# Frobenius reciprocity and the dangling bonds of the diamond vacancy

## Statement

Let $H$ be a subgroup of a finite group $G$. Let $\gamma$ be an irreducible representation (irrep) of $H$ and $\Gamma$ an irrep of $G$, both over the complex numbers. The subduced representation $\Gamma\downarrow H$ is $\Gamma$ restricted to the elements of $H$. The induced representation $\gamma\uparrow G$, constructed in Problem 1, is carried by a basis of $\gamma$ together with its copies under $G$. If $m(\alpha,\beta)$ is the number of times the irrep $\alpha$ occurs in the representation $\beta$, **Frobenius reciprocity** states that

$$m(\Gamma,\gamma\uparrow G)=m(\gamma,\Gamma\downarrow H).\tag{1}$$

In a finite point group, the *orbit* of a point is the set of its images, and its *site group* is the subgroup that leaves it in place. The *σ representation* of an orbit is carried by one function per site, the functions being permuted like the sites, without change of sign. The *pseudoscalar irrep* $\Gamma_{\rm ps}$ assigns to each operation the determinant of its $3\times3$ matrix: $+1$ if the operation is proper, $-1$ if it is improper.

**Corollary.** The σ representation of an orbit contains $\Gamma_{\rm ps}$ once if the site group has no improper operation, and does not contain it otherwise.

**Application.** The four dangling bonds of a tetrahedral vacancy in diamond span $A_1+T_2$ of $T_d$. Those of the nitrogen–vacancy (NV) centre span $2A_1+E$ of $C_{3v}$. In both groups the pseudoscalar is $A_2$. It is absent from the one-electron orbitals, but it occurs once among the states of highest spin of each negatively charged centre.

## Conventions

Operations are active, $(gf)(\mathbf r)=f(g^{-1}\mathbf r)$, and in a product $gg'$ the factor $g'$ acts first. The identity is $\mathbf 1$, the order of $G$ is $|G|$, and a plus sign between representations means a direct sum. Orbitals carry lower-case labels.

The character $\chi_\beta(g)$ is the trace of the matrix of $g$ in the representation $\beta$. It is constant on each conjugacy class. By the orthogonality theorem for characters of a finite group,

$$m(\Gamma,\beta)=\frac1{|G|}\sum_{g\in G}\chi_\Gamma(g)^*\,\chi_\beta(g),\tag{2}$$

and the same formula holds with $H$ in place of $G$.

## Problem 1. From one site to the whole orbit

Choose representatives $g_1=\mathbf 1,g_2,\dots,g_n$ of the left cosets $g_iH$, where $n=|G|/|H|$.

(a) Show that a point $\mathbf r_1$ with site group $H$ has an orbit of $n$ points $g_i\mathbf r_1$.

(b) Let the functions $f_1,\dots,f_d$ carry $\gamma$, so that $hf_a=\sum_b f_b\,\gamma_{ba}(h)$ for $h\in H$. Suppose that the $nd$ copies $f_{ia}=g_if_a$ are linearly independent. Show that $G$ acts on them by matrices made of the $d\times d$ blocks

$$D_{ij}(g)=\dot\gamma(g_i^{-1}gg_j),\tag{3}$$

where $\dot\gamma(x)=\gamma(x)$ for $x\in H$ and $\dot\gamma(x)=0$ otherwise. Show that (3) defines a representation for any finite group and subgroup. This is $\gamma\uparrow G$.

**Solution.** (a) The equation $g\mathbf r_1=g'\mathbf r_1$ is equivalent to $g^{-1}g'\in H$, which says that $g$ and $g'$ lie in the same left coset. Sites and cosets therefore correspond one to one.

(b) The element $gg_j$ lies in a single coset, so $gg_j=g_ih$ for one index $i$, with $h=g_i^{-1}gg_j\in H$. Then

$$g f_{ja}=g_i h f_a=\sum_b f_{ib}\,\gamma_{ba}(h).$$

This is (3): block column $j$ holds $\gamma(h)$ in block row $i$ and zeros elsewhere.

For the product of two such matrices, consider

$$\sum_k\dot\gamma(g_i^{-1}gg_k)\,\dot\gamma(g_k^{-1}g'g_j).$$

The second factor is non-zero for a single $k$. For that $k$, the argument of the first factor belongs to $H$ if and only if the product of the two arguments, $g_i^{-1}gg'g_j$, does. The sum is thus $\dot\gamma(g_i^{-1}gg'g_j)$, and $D(g)D(g')=D(gg')$. Since $D(\mathbf 1)$ is the unit matrix, $D$ is a representation, of dimension $nd$.

## Problem 2. The induced character

Let $\dot\chi_\gamma$ be the trace of $\dot\gamma$, and let $K$ be the class of $g$ in $G$, with $|K|$ elements. Show that

$$\chi_{\gamma\uparrow G}(g)=\frac1{|H|}\sum_{x\in G}\dot\chi_\gamma(x^{-1}gx)=\frac{|G|}{|H|\,|K|}\sum_{h\in K\cap H}\chi_\gamma(h).\tag{4}$$

**Solution.** The trace of (3) is the sum over the diagonal blocks,

$$\chi_{\gamma\uparrow G}(g)=\sum_{i=1}^n\dot\chi_\gamma(g_i^{-1}gg_i).$$

Conjugation by an element $h$ of $H$ maps $H$ onto itself and preserves $\chi_\gamma$. It also maps the elements outside $H$ onto elements outside $H$. Each term is therefore unchanged when $g_i$ is replaced by $g_ih$. As $i$ and $h$ run over their values, $x=g_ih$ runs once over $G$, and averaging over $h$ gives the first form of (4).

As $x$ runs over $G$, the element $x^{-1}gx$ takes each value in $K$ the same number of times, namely $|G|/|K|$. The values outside $H$ contribute zero, which gives the second form.

Neither form contains the $g_i$. Representations with equal characters are equivalent, so a different choice of coset representatives gives an equivalent induced representation.

## Problem 3. The reciprocity theorem

Prove (1). Deduce that the dimensions $d_\Gamma$ of the irreps of $G$ satisfy

$$\sum_\Gamma d_\Gamma\,m(\gamma,\Gamma\downarrow H)=nd.\tag{5}$$

**Solution.** Insert the first form of (4) into (2):

$$m(\Gamma,\gamma\uparrow G)=\frac1{|G|\,|H|}\sum_{x\in G}\sum_{g\in G}\chi_\Gamma(g)^*\,\dot\chi_\gamma(x^{-1}gx).$$

At fixed $x$, substitute $y=x^{-1}gx$, which also runs once over $G$. Because $g$ and $y$ are conjugate, $\chi_\Gamma(g)=\chi_\Gamma(y)$. The inner sum no longer depends on $x$, and the sum over $x$ cancels the factor $1/|G|$. Since $\dot\chi_\gamma(y)$ vanishes outside $H$,

$$m(\Gamma,\gamma\uparrow G)=\frac1{|H|}\sum_{h\in H}\chi_\Gamma(h)^*\,\chi_\gamma(h).$$

By (2) applied to $H$, the right side is the complex conjugate of $m(\gamma,\Gamma\downarrow H)$. A multiplicity is an integer and equals its conjugate, which proves (1).

The dimensions of the constituents of $\gamma\uparrow G$ add up to $nd$. Replacing each multiplicity by means of (1) gives (5). The proof uses no geometry, so both equations hold for every finite group, the double point groups included.

## Problem 4. The σ representation and the pseudoscalar

Let $G$ be a finite point group and $\Gamma_\sigma$ the σ representation of an orbit with site group $H$.

(a) Show that

$$m(\Gamma,\Gamma_\sigma)=\frac1{|H|}\sum_{h\in H}\chi_\Gamma(h).\tag{6}$$

(b) Prove the corollary, and construct the pseudoscalar combination when it exists.

(c) Find the irreps $\gamma$ of $H$ for which $\gamma\uparrow G$ contains $\Gamma_{\rm ps}$.

**Solution.** (a) The function $f$ on the first site is unchanged by $H$. It carries the totally symmetric irrep $\gamma_0$, whose character is 1 on every element. By Problem 1, $\Gamma_\sigma=\gamma_0\uparrow G$. Equation (1) turns the required multiplicity into $m(\gamma_0,\Gamma\downarrow H)$, which is the average (6).

(b) For $\Gamma=\Gamma_{\rm ps}$ the sum in (6) is $Z=\sum_{h\in H}\det h$. If $H$ has no improper operation, then $Z=|H|$ and the multiplicity is 1. If $H$ contains an improper operation $s$, the map $h\mapsto sh$ permutes the elements of $H$, so that

$$Z=\sum_{h\in H}\det(sh)=-Z.$$

The multiplicity is then 0.

In the first case put $\psi=\sum_j\det(g_j)\,g_jf$. From $gg_j=g_ih$ and $\det h=1$ it follows that $\det g_j=\det g\,\det g_i$. Hence $g\psi=(\det g)\,\psi$, and $\psi$ is the pseudoscalar combination.

(c) The representation $\Gamma_{\rm ps}\downarrow H$ is one-dimensional and therefore irreducible. By (1), $\gamma\uparrow G$ contains $\Gamma_{\rm ps}$ once if $\gamma(h)=\det h$ throughout $H$, and does not contain it for any other irrep $\gamma$.

## Problem 5. One correlation table, read in two directions

The group $T_d$ consists of the 24 operations that permute $x,y,z$ and change an even number of their signs. It produces all permutations of the four vectors

$$\mathbf d_1=(1,1,1),\quad\mathbf d_2=(1,-1,-1),\quad\mathbf d_3=(-1,1,-1),\quad\mathbf d_4=(-1,-1,1).$$

The site group of $\mathbf d_1$ is $C_{3v}$, made of the six permutations of $x,y,z$. The character tables are:

| $T_d$ | $\mathbf 1$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

| $C_{3v}$ | $\mathbf 1$ | $2C_3$ | $3\sigma_v$ |
|---|---|---|---|
| $A_1$ | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | −1 |
| $E$ | 2 | −1 | 0 |

In both groups $A_2$ is the pseudoscalar. A polar vector spans $T_2$ in $T_d$ and $A_1+E$ in $C_{3v}$. Show that the irreps of $C_{3v}$ induce

$$A_1\uparrow T_d=A_1+T_2,\qquad A_2\uparrow T_d=A_2+T_1,\qquad E\uparrow T_d=E+T_1+T_2.\tag{7}$$

**Solution.** To subduce, keep the columns $\mathbf 1$, $C_3$ and $\sigma_d$ of the $T_d$ table and reduce with (2). For example, $T_1$ gives the characters $(3,0,-1)$, the sum of the rows $A_2$ and $E$ of $C_{3v}$. The multiplicities are:

| Irrep of $T_d$ | $A_1$ of $C_{3v}$ | $A_2$ of $C_{3v}$ | $E$ of $C_{3v}$ |
|---|---|---|---|
| $A_1$ | 1 | 0 | 0 |
| $A_2$ | 0 | 1 | 0 |
| $E$ | 0 | 0 | 1 |
| $T_1$ | 0 | 1 | 1 |
| $T_2$ | 1 | 0 | 1 |

Each row is a subduction. By (1) each column is an induction, and the three columns are (7). Their dimensions are 4, 4 and 8, as (5) requires for $n=4$.

Equation (4) gives a direct check. The prefactor $|G|/(|H|\,|K|)$ is $1/2$ for the threefold rotations, two of which lie in $C_{3v}$. It is $2/3$ for the mirrors, three of which lie in $C_{3v}$. The classes $C_2$ and $S_4$ do not meet the subgroup. The induced characters are therefore $(4,1,0,0,2)$, $(4,1,0,0,-2)$ and $(8,-1,0,0,0)$, which are the sums of the rows named in (7).

## Problem 6. The diamond vacancy

Take the ideal diamond lattice with cube edge $a$. Its sites are $a/4$ times the integer triples that are either all even with a sum divisible by 4, or all odd with a sum equal to 3 modulo 4. Remove the atom at the origin and keep the symmetry $T_d$. Each neighbour, at $a\mathbf d_i/4$, carries a dangling bond $\phi_i$ that points at the empty site. Take these four orbitals as real, orthonormal and permuted like their sites.

(a) Find their symmetry combinations and the levels of a real one-electron Hamiltonian with this symmetry.

(b) Find the atoms nearest to the vacancy whose σ representation contains $A_2$.

**Solution.** (a) The bonds form one orbit with site group $C_{3v}$, so (7) gives

$$\Gamma_\sigma=A_1+T_2.$$

The site group contains mirrors, and $A_2$ is absent in agreement with the corollary. The $a_1$ orbital is $\tfrac12(\phi_1+\phi_2+\phi_3+\phi_4)$. Using the Cartesian components of the $\mathbf d_i$ as coefficients gives three orbitals that transform as a vector, the $t_2$ set:

$$\psi_x=\tfrac12(\phi_1+\phi_2-\phi_3-\phi_4),$$

$$\psi_y=\tfrac12(\phi_1-\phi_2+\phi_3-\phi_4),$$

$$\psi_z=\tfrac12(\phi_1-\phi_2-\phi_3+\phi_4).$$

Since $T_d$ produces every permutation of the bonds, the Hamiltonian matrix has one diagonal value $\varepsilon$ and one off-diagonal value $-w$. We assume $w>0$. The matrix is $\varepsilon+w$ times the unit matrix, minus $w$ times the matrix whose entries are all 1. The latter has eigenvalue 4 on the $a_1$ orbital and 0 on any combination whose coefficients sum to zero. Thus

$$\varepsilon(a_1)=\varepsilon-3w,\qquad\varepsilon(t_2)=\varepsilon+w.\tag{8}$$

For an assumed coupling $w$ of 1 eV, the model's $t_2$ level lies 4 eV above its $a_1$ level.

(b) The improper operations of $T_d$ are the $S_4$ operations, which move every point except the origin, and the reflections in the planes $x=\pm y$, $y=\pm z$ and $z=\pm x$. By the corollary, the orbit of an atom spans $A_2$ if and only if $|x|$, $|y|$ and $|z|$ are all different.

Among odd triples, the shortest of this kind has magnitudes 1, 3, 5, and $(5,3,-1)$ is a lattice site. Among even triples, the magnitudes 0, 2, 4 give a sum equal to 2 modulo 4 for every choice of signs, so they belong to no site. The next even candidate, 0, 2, 6, is longer than $(5,3,-1)$.

The required atoms form the orbit of $(a/4)(5,3,-1)$, at a distance of 1.48 cube edges from the vacancy. All rotation axes of $T_d$ lie in mirror planes, so the site group of these atoms is trivial and there are 24 of them. By (6), their σ representation contains each irrep $d_\Gamma$ times: $A_1+A_2+2E+3T_1+3T_2$.

## Problem 7. The NV centre

Replace the atom at $a\mathbf d_1/4$ by nitrogen, so that the group of the defect is $G=C_{3v}$. Show that the four bonds span $2A_1+E$. Find the levels of a model in which the diagonal element of $\phi_1$ is lowered to $\varepsilon-\Delta$, with $\Delta>0$, and all other matrix elements keep their values from Problem 6.

**Solution.** The bonds now form two orbits. The nitrogen bond $\phi_1$ has the whole group as its site group and spans $A_1$. The three carbon bonds form the second orbit. The site group of $\phi_4$ is $C_s$, whose mirror $x\leftrightarrow y$ fixes bonds 1 and 4 and exchanges bonds 2 and 3.

The irreps of $C_s$ are $A'$, even under the mirror, and $A''$, odd under it. The $C_{3v}$ table gives $A_1\downarrow C_s=A'$, $A_2\downarrow C_s=A''$ and $E\downarrow C_s=A'+A''$. By reciprocity,

$$A'\uparrow C_{3v}=A_1+E,\qquad A''\uparrow C_{3v}=A_2+E.\tag{9}$$

The carbon bonds are induced from $A'$, so the four bonds together span $2A_1+E$. Subducing the vacancy's $A_1+T_2$ with the table of Problem 5 gives the same result. Both site groups contain a mirror, and neither orbit supplies $A_2$.

The $e$ orbitals are $(\phi_2-\phi_3)/\sqrt2$ and $(2\phi_4-\phi_2-\phi_3)/\sqrt6$. They have no nitrogen component and their coefficients sum to zero, so they stay at $\varepsilon_e=\varepsilon+w$. In the $A_1$ basis formed by $\phi_1$ and $(\phi_2+\phi_3+\phi_4)/\sqrt3$, the Hamiltonian is

$$\begin{pmatrix}\varepsilon-\Delta&-\sqrt3\,w\\-\sqrt3\,w&\varepsilon-2w\end{pmatrix}.$$

Its eigenvalues, those of the orbitals $a_1^+$ and $a_1^-$, are

$$\varepsilon_\pm=\varepsilon-w-\frac\Delta2\pm\sqrt{\Big(w-\frac\Delta2\Big)^2+3w^2}.\tag{10}$$

At $\Delta=0$ they reduce to the two levels (8). The difference $\varepsilon_e-\varepsilon_+$ is $2w+\Delta/2$ minus the square root. The square of $2w+\Delta/2$ exceeds the radicand by $3w\Delta>0$, so the order of the levels is $\varepsilon_-<\varepsilon_+<\varepsilon_e$.

With the same $w$ and an assumed $\Delta$ of 3 eV, the model's levels $a_1^-$, $a_1^+$ and $e$ lie at −4.30 eV, −0.697 eV and 1 eV, measured from $\varepsilon$.

The $a_1^+$ level splits off below the constant $e$ level as soon as $\Delta$ departs from zero, where the two form the vacancy's $t_2$ level: this is the subduction $T_2\downarrow C_{3v}=A_1+E$. The figure shows the three levels against $\Delta$ at fixed $w=1$ eV. As $\Delta$ grows, $a_1^+$ falls towards $\varepsilon-2w$, the energy of the symmetric combination of the carbon bonds, while $a_1^-$ falls without bound from the vacancy's $a_1$ level at $\varepsilon-3w$.

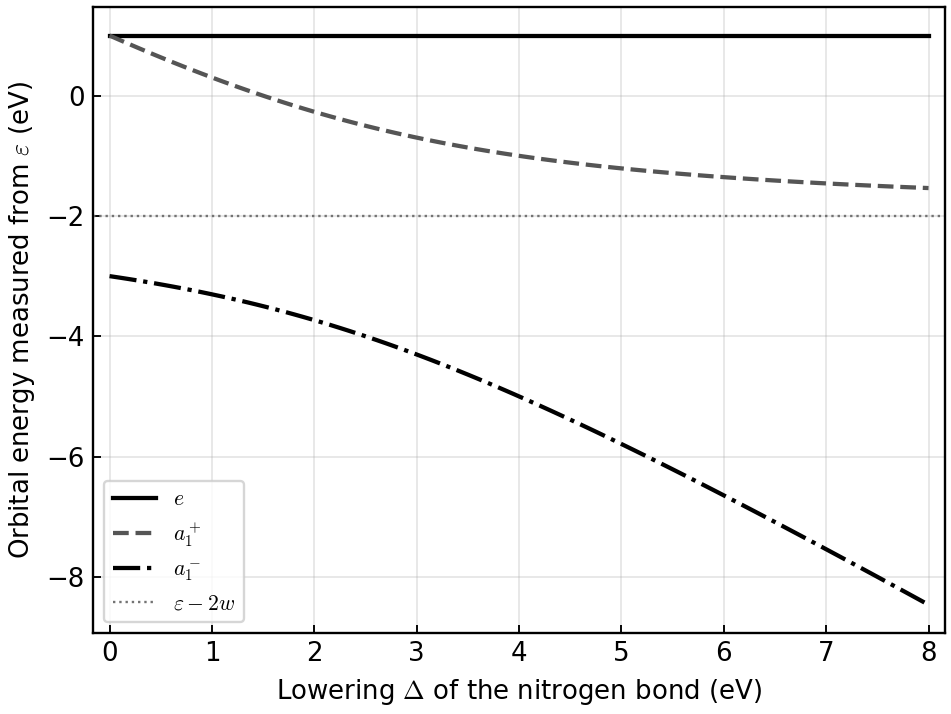

## Problem 8. The pseudoscalar in the many-electron states

Count one electron for each carbon bond, two for the nitrogen bond and one for a negative charge. The vacancy V⁻ then has five electrons and NV⁻ has six. These are $k=3$ and $k=2$ holes in the eight spin orbitals. Take a spin-independent Hamiltonian, and let the point group act on the spatial coordinates alone.

(a) Show that the states of highest spin, $S=k/2$, are ${}^4A_2+{}^4T_1$ for V⁻ and ${}^3A_1+{}^3A_2+2\,{}^3E$ for NV⁻. The superscript is $2S+1$.

(b) Order these terms for independent electrons in the levels (8) and (10), and find the electric-dipole transitions from the lowest one that symmetry permits.

**Solution.** (a) The components with $M_S=S$ arise from removing $k$ spin-down electrons from the filled shell. They are labelled by the set of $k$ bonds that hold the holes. The filled shell is invariant, because the sign of a permutation of the bonds occurs once for each spin direction.

An operation that maps a set of $k$ bonds onto itself multiplies the state by the sign of the permutation within the set, since fermion annihilation operators anticommute. Problem 1 therefore applies to each orbit of sets, with $H$ the subgroup that preserves one set and $\gamma$ this sign.

For V⁻ the four triples form one orbit, and $\{2,3,4\}$ is preserved by $C_{3v}$. The rotations permute its members cyclically, with sign $+1$, and each mirror exchanges two of them, with sign $-1$. Thus $\gamma=A_2$, and (7) gives ${}^4A_2+{}^4T_1$.

For NV⁻ the six pairs form two orbits of three. The mirror $x\leftrightarrow y$ fixes both members of $\{1,4\}$, so the nitrogen–carbon pairs are induced from $A'$. It exchanges the members of $\{2,3\}$, so the carbon–carbon pairs are induced from $A''$. By (9) the two orbits give ${}^3A_1+{}^3E$ and ${}^3A_2+{}^3E$.

Write $|ij\rangle=-|ji\rangle$ for the state with holes in bonds $i$ and $j$. The combination that is invariant under the rotations and odd under the mirrors is

$$|{}^3A_2\rangle=\frac{|23\rangle+|34\rangle+|42\rangle}{\sqrt3}.$$

Since $A_2$ occurs once among the triplets, Schur's lemma makes this an eigenstate of any spin-independent Hamiltonian of symmetry $C_{3v}$ within the four-bond space, electron repulsion included. It has no hole on the nitrogen bond.

(b) For independent electrons, the energy is that of the filled shell minus the orbital energies of the holes. The lowest term has its holes in the highest level.

In V⁻, three holes of equal spin in $t_2$ transform as the determinant of the vector representation, which is $A_2$. The ${}^4T_1$ term has one hole moved to $a_1$ and lies $4w$ higher.

In NV⁻, two holes of equal spin in $e$ transform as the determinant of the $E$ matrices, which is again $A_2$. The triplets of the model are:

| Holes | Term | Energy above ${}^3A_2$ | Model value (eV) |
|---|---|---|---|
| $e,\ e$ | ${}^3A_2$ | 0 | 0 |
| $e,\ a_1^+$ | ${}^3E$ | $\varepsilon_e-\varepsilon_+$ | 1.70 |
| $e,\ a_1^-$ | ${}^3E$ | $\varepsilon_e-\varepsilon_-$ | 5.30 |
| $a_1^+,\ a_1^-$ | ${}^3A_1$ | $4w+\Delta$ | 7 |

The dipole operator conserves spin and transforms as a polar vector. Its matrix element from an $A_2$ state vanishes unless the final irrep occurs in the product of $A_2$ with the vector representation. In $T_d$ this product is $A_2\otimes T_2=T_1$, so ${}^4A_2\to{}^4T_1$ is permitted. In $C_{3v}$ the component along the axis gives $A_2\otimes A_1=A_2$, and the perpendicular components give $A_2\otimes E=E$. Both transitions ${}^3A_2\to{}^3E$ are permitted with polarisation perpendicular to the axis, and ${}^3A_2\to{}^3A_1$ is forbidden.

In both model centres the lowest term of highest spin is thus a pseudoscalar, although no combination of the four bonds is one. A single bond is even under the mirrors of its site group, which excludes $A_2$ by the corollary. A set of holes on three carbon bonds of V⁻, or on two carbon bonds of NV⁻, is odd under the mirrors that preserve it, and by Problem 4(c) its orbit spans $A_2$ once.